# Drive-in of a finite, uniformly doped surface layer

## 1. Problem and conventions

A germanium epilayer of thickness $w=$ 50 nm is doped uniformly with phosphorus at $C_0=$ 2 × 10¹⁹ cm⁻³. It lies on germanium without phosphorus and under an oxide cap. Wanted after an anneal of 60 s: the phosphorus profile, its surface value, its dose and the junction depth.

Premises of the model:

- $x$ is the depth, with $x=0$ at the interface between oxide and germanium. The germanium fills $x>0$ and is treated as infinitely deep.
- The diffusivity is the same constant in layer and substrate, with the assumed value $D=$ 5 × 10⁻¹³ cm²/s. All profiles and times below are therefore the model's.
- The cap seals the surface: no phosphorus crosses $x=0$, in either direction.
- The substrate and the layer hold a uniform acceptor concentration $N_B=$ 10¹⁷ cm⁻³, which the anneal leaves unchanged. The junction depth $x_j$ is defined by $C(x_j,t)=N_B$.

The profile obeys

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad C(x,0)=\begin{cases}C_0,&0<x<w\\ 0,&x>w\end{cases}\tag{1}$$

and $C\to0$ for $x\to\infty$. The flux toward larger $x$ is $J=-D\,\partial C/\partial x$. Abbreviations:

$$\ell=2\sqrt{Dt},\qquad q=\frac{w}{\ell}.$$

Here $\sqrt{Dt}=$ 54.8 nm, so $\sqrt{Dt}/w=$ 1.10 and $q=$ 0.456.

A tool used twice: on an infinite line, a downward step of height $A$ at $x=p$ (value $A$ to the left, zero to the right) spreads into

$$\frac A2\,\operatorname{erfc}\frac{x-p}{\ell}.\tag{2}$$

An upward step is its mirror image, $\frac A2\operatorname{erfc}\frac{p-x}{\ell}$.

## 2. An attempt that is wrong

**This whole section leads to a wrong answer.** Its results carry the index "w".

**W1.** The cap lets no phosphorus out. The surface therefore keeps its concentration:

$$C_{\rm w}(0,t)=C_0\quad\text{for all }t.$$

**W2.** Put $v=C_0-C_{\rm w}$. Then $v$ obeys the diffusion equation, $v(0,t)=0$, and initially $v=0$ for $0<x<w$ and $v=C_0$ for $x>w$.

**W3.** Extend $v$ as an odd function to $x<0$. Diffusion on the infinite line preserves oddness, so $v(0,t)=0$ holds at every time. The extended initial state is an upward step at $x=w$ minus its mirror image at $x=-w$:

$$v=\frac{C_0}{2}\left[\operatorname{erfc}\frac{w-x}{\ell}-\operatorname{erfc}\frac{w+x}{\ell}\right].$$

**W4.** With $\operatorname{erfc}(-z)=2-\operatorname{erfc}z$,

$$C_{\rm w}(x,t)=\frac{C_0}{2}\left[\operatorname{erfc}\frac{x-w}{\ell}+\operatorname{erfc}\frac{x+w}{\ell}\right].\tag{3}$$

**Wrong answer:** surface concentration 2 × 10¹⁹ cm⁻³, junction depth 250 nm.

The steps W2 to W4 are correct algebra. Equation (3) solves the diffusion equation with the right initial state and with the boundary value of W1.

## 3. The symptom: phosphorus out of nowhere

A sealed layer keeps its dose, $C_0w=$ 1.00 × 10¹⁴ cm⁻². Test (3) against this. Integration by parts gives

$$\int_z^\infty\operatorname{erfc}(y)\,dy=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z .\tag{4}$$

Use (4) with $z=-q$ for the first term of (3) and with $z=q$ for the second:

$$Q_{\rm w}=\int_0^\infty C_{\rm w}\,dx=C_0\left[w\operatorname{erf}q+\frac{\ell}{\sqrt\pi}\,e^{-q^2}\right].\tag{5}$$

In the setting $Q_{\rm w}=$ 1.49 × 10¹⁴ cm⁻², which is 1.49 times the dose that was there at the start.

The source of the surplus is the flux that (3) sends through the sealed face:

$$J_{\rm w}(0,t)=-D\left.\frac{\partial C_{\rm w}}{\partial x}\right|_{0}=C_0\sqrt{\frac{D}{\pi t}}\;e^{-w^2/(4Dt)}>0.\tag{6}$$

Its integral from time zero to $t$ equals $Q_{\rm w}-C_0w$. The books balance if the oxide supplies phosphorus. The premises forbid that.

## 4. The faulty line

The fault is W1. "Nothing passes the surface" is a statement about the flux, hence about the slope:

$$J(0,t)=0\quad\Longleftrightarrow\quad\left.\frac{\partial C}{\partial x}\right|_{0}=0.\tag{7}$$

It does not fix the value $C(0,t)$. By (1), that value changes at the rate $D\,\partial^2C/\partial x^2$ at $x=0$. A profile may have zero slope and negative curvature there. Then phosphorus leaves the surface region toward the depth, and the surface value falls although nothing crosses the interface.

Holding the value at $C_0$ describes a different arrangement: a source at the surface which replaces every atom that diffuses inward.

The odd extension shows the source directly. Continue (3) to negative $x$ and let $t\to0$: the value is $C_0$ for $-w<x<w$ and $2C_0$ for $x<-w$. The wrong solution feeds the layer from an unbounded fictitious reservoir at twice the layer concentration.

## 5. Mended derivation

**Step 1, boundary condition.** Replace W1 by (7).

**Step 2, even extension.** Reflect the initial profile evenly about $x=0$. The extended profile is a box: $C_0$ for $|x|<w$ and zero elsewhere. Diffusion on the infinite line preserves evenness, and a smooth even function has zero slope at the origin. So (7) holds for every $t>0$.

**Step 3, superposition.** A unit amount released at $y$ spreads into the Gaussian $e^{-(x-y)^2/\ell^2}/(\ell\sqrt\pi)$. Sum over the box and fold the part $y<0$ onto $y>0$:

$$C(x,t)=\frac{C_0}{\ell\sqrt\pi}\int_0^w\left[e^{-(x-y)^2/\ell^2}+e^{-(x+y)^2/\ell^2}\right]dy.\tag{8}$$

**Step 4, integration.** Substitute $z=(y-x)/\ell$ in the first term and $z=(y+x)/\ell$ in the second. The limits are $-x/\ell$ to $(w-x)/\ell$ and $x/\ell$ to $(w+x)/\ell$. The contributions of the lower limits cancel because erf is odd. The result is

$$\boxed{C(x,t)=\frac{C_0}{2}\left[\operatorname{erf}\frac{w-x}{2\sqrt{Dt}}+\operatorname{erf}\frac{w+x}{2\sqrt{Dt}}\right]}\tag{9}$$

**Initial state.** For $t\to0$ the second term tends to $1$. The first tends to $+1$ for $x<w$ and to $-1$ for $x>w$. The sum reproduces (1).

**Uniqueness.** Let $\varepsilon$ be the difference of two solutions which both satisfy (1) and (7) and decay, with their slopes, fast enough at infinity for the integrals to exist and the boundary terms there to vanish. Then

$$\frac{d}{dt}\int_0^\infty\frac{\varepsilon^2}{2}\,dx=-D\int_0^\infty\left(\frac{\partial\varepsilon}{\partial x}\right)^2dx\le0.$$

The left integral starts at zero and cannot become negative, so $\varepsilon=0$.

**Dose.** Rewrite (9) with complementary error functions:

$$C(x,t)=\frac{C_0}{2}\left[\operatorname{erfc}\frac{x-w}{\ell}-\operatorname{erfc}\frac{x+w}{\ell}\right].\tag{10}$$

By (4) the integral over $x>0$ is $\frac{C_0\ell}{2}\cdot2q=C_0w$. The dose is conserved.

**Comparison.** Equations (3) and (10) differ in the sign of the mirror term. That sign carries the entire slip.

**Surface value.** Put $x=0$ in (9):

$$C(0,t)=C_0\operatorname{erf}\frac{w}{2\sqrt{Dt}}.\tag{11}$$

Its rate of change is

$$\frac{\partial C(0,t)}{\partial t}=-\frac{C_0\,w}{2\sqrt{\pi D}\;t^{3/2}}\;e^{-w^2/(4Dt)}<0,$$

which equals $D$ times the curvature of (9) at $x=0$. The surface value falls at every $t>0$.

**Width.** Multiply (1) by $x^2$ and integrate twice by parts. The boundary terms vanish, and

$$\frac{d}{dt}\int_0^\infty x^2C\,dx=2D\int_0^\infty C\,dx=2D\,C_0w.$$

With the initial mean square depth $w^2/3$ this gives

$$\langle x^2\rangle=\frac{w^2}{3}+2Dt.\tag{12}$$

In the setting the root-mean-square depth grows from 28.9 nm to 82.7 nm.

## 6. Independent check by cosine modes

Take a slab $0<x<H$ sealed on both faces. The functions $\cos(n\pi x/H)$ have zero slope on both faces, and each decays with the factor $e^{-n^2\pi^2Dt/H^2}$. The Fourier coefficients of the initial box give

$$\frac{C}{C_0}=\frac wH+\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin\frac{n\pi w}{H}\,\cos\frac{n\pi x}{H}\;e^{-n^2\pi^2Dt/H^2}.\tag{13}$$

No image argument enters here. For $H/w=$ 20 and 40 modes, at the anneal time of the setting:

| depth | series (13) | closed form (9) |
|---|---|---|
| $x=0$ | 0.481395 | 0.481395 |
| $x=w$ | 0.401647 | 0.401647 |

The wrong profile (3) has the value 1 in the first row.

## 7. Size of the error in the setting

Subtract (10) from (3):

$$C_{\rm w}-C=C_0\operatorname{erfc}\frac{w+x}{2\sqrt{Dt}}.\tag{14}$$

The error is positive everywhere. It is largest at the surface and decreases with depth, because erfc decreases.

| quantity after 60 s | wrong | mended |
|---|---|---|
| surface concentration (cm⁻³) | 2 × 10¹⁹ | 9.63 × 10¹⁸ |
| dose (cm⁻²) | 1.49 × 10¹⁴ | 1.00 × 10¹⁴ |
| junction depth (nm) | 249.8 | 249.2 |

- The surface concentration is overstated by the factor 2.08.
- The dose is overstated by 48.5 %. The surplus would fill a further 24.3 nm of epilayer at $C_0$.
- The junction depth is overstated by 0.59 nm, which is less than 1 % of it.

The last line is a warning. In this setting the junction depth hardly responds to the wrong boundary condition, since (14) is small at $x_j$. The dose and the surface value expose it.

The depth $x$ is varied in the plot, which shows the wrong profile (3) and the mended profile (9) after 60 s, with $w=$ 50 nm, $C_0=$ 2 × 10¹⁹ cm⁻³ and $D=$ 5 × 10⁻¹³ cm²/s held fixed. At the surface the wrong profile starts at $C_0$ and slopes downward, while the mended one starts flat at about half that value. The gap between them closes with depth, and at the junction the two curves can hardly be told apart.

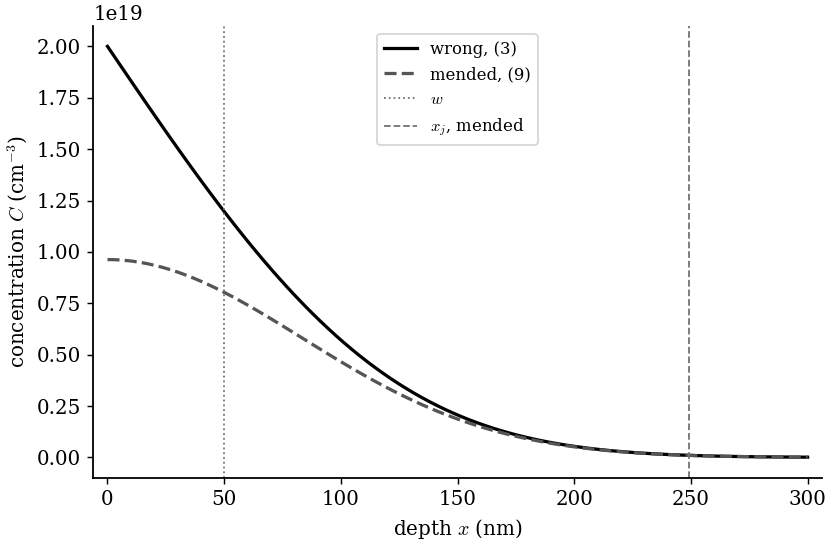

The error grows with the anneal time. For the same layer and the same assumed $D$:

| $t$ (s) | $\sqrt{Dt}/w$ | $C(0,t)/C_0$, mended | surplus dose of (3), % |
|---|---|---|---|
| 2 | 0.200 | 0.9996 | 0.0029 |
| 10 | 0.447 | 0.886 | 3.07 |
| 60 | 1.10 | 0.481 | 48.5 |
| 240 | 2.19 | 0.253 | 160 |

## 8. How long the surface stays near $C_0$

**Short times.** By (11) the relative drop of the surface value is $\operatorname{erfc}q$. It reaches 1 % at $q=$ 1.82, that is at

$$\sqrt{Dt}=\frac{w}{2q},$$

or 0.275 of the layer thickness. In the setting this happens after 3.77 s. Up to that time W1 misstates the surface value by at most 1 % of $C_0$.

**Half value.** The surface value has fallen to $C_0/2$ when $\operatorname{erf}q=1/2$, so $q=$ 0.477 and

$$t_{1/2}=\frac{w^2}{4Dq^2}.$$

This gives 55.0 s, which is shorter than the anneal.

**Long times.** Since $e^{-y^2}<1$ for $y>0$, the integral that defines erf satisfies $\operatorname{erf}q<2q/\sqrt\pi$. Hence

$$C(0,t)<\frac{C_0w}{\sqrt{\pi Dt}},\tag{15}$$

and the ratio of the two sides tends to 1 for $t\to\infty$. The right side contains the product $C_0w$: the late surface value depends on the dose, and no longer on thickness and concentration separately. In the setting the bound is 0.515 $C_0$, and (11) gives 0.481 $C_0$.

The wrong dose (5) behaves differently. For $t\to\infty$ it approaches $2C_0\sqrt{Dt/\pi}$ and grows without limit.

## 9. Problems

**Problem 1.** A second epilayer has half the thickness and twice the concentration. Compare its surface concentration with that of the first after the same anneal.

*Solution.* Both layers hold the dose $C_0w$. Equation (11) gives for the second layer

$$C(0,t)=2C_0\operatorname{erf}\frac{w}{4\sqrt{Dt}},$$

which is 0.506 $C_0$, against 0.481 $C_0$ for the first. The initial ratio of 2 has shrunk to 1.05. By (15) it tends to 1.

**Problem 2.** After what time has the faulty boundary condition doubled the dose?

*Solution.* Set $Q_{\rm w}=2C_0w$ in (5) and divide by $C_0w$:

$$\operatorname{erf}q+\frac{e^{-q^2}}{q\sqrt\pi}=2.$$

By (6) the wrong dose increases steadily with time, so there is one root, $q=$ 0.309. The time is $t=w^2/(4Dq^2)=$ 131 s.

**Problem 3.** Find the concentration at the original layer boundary $x=w$ and its limit for short times.

*Solution.* Equation (9) gives

$$C(w,t)=\frac{C_0}{2}\operatorname{erf}\frac{w}{\sqrt{Dt}}.$$

For $t\to0$ this tends to $C_0/2$. After the anneal of the setting it is 8.03 × 10¹⁸ cm⁻³. The wrong profile (3) gives 1.20 × 10¹⁹ cm⁻³ there. The difference is $C_0\operatorname{erfc}(2q)$, in agreement with (14).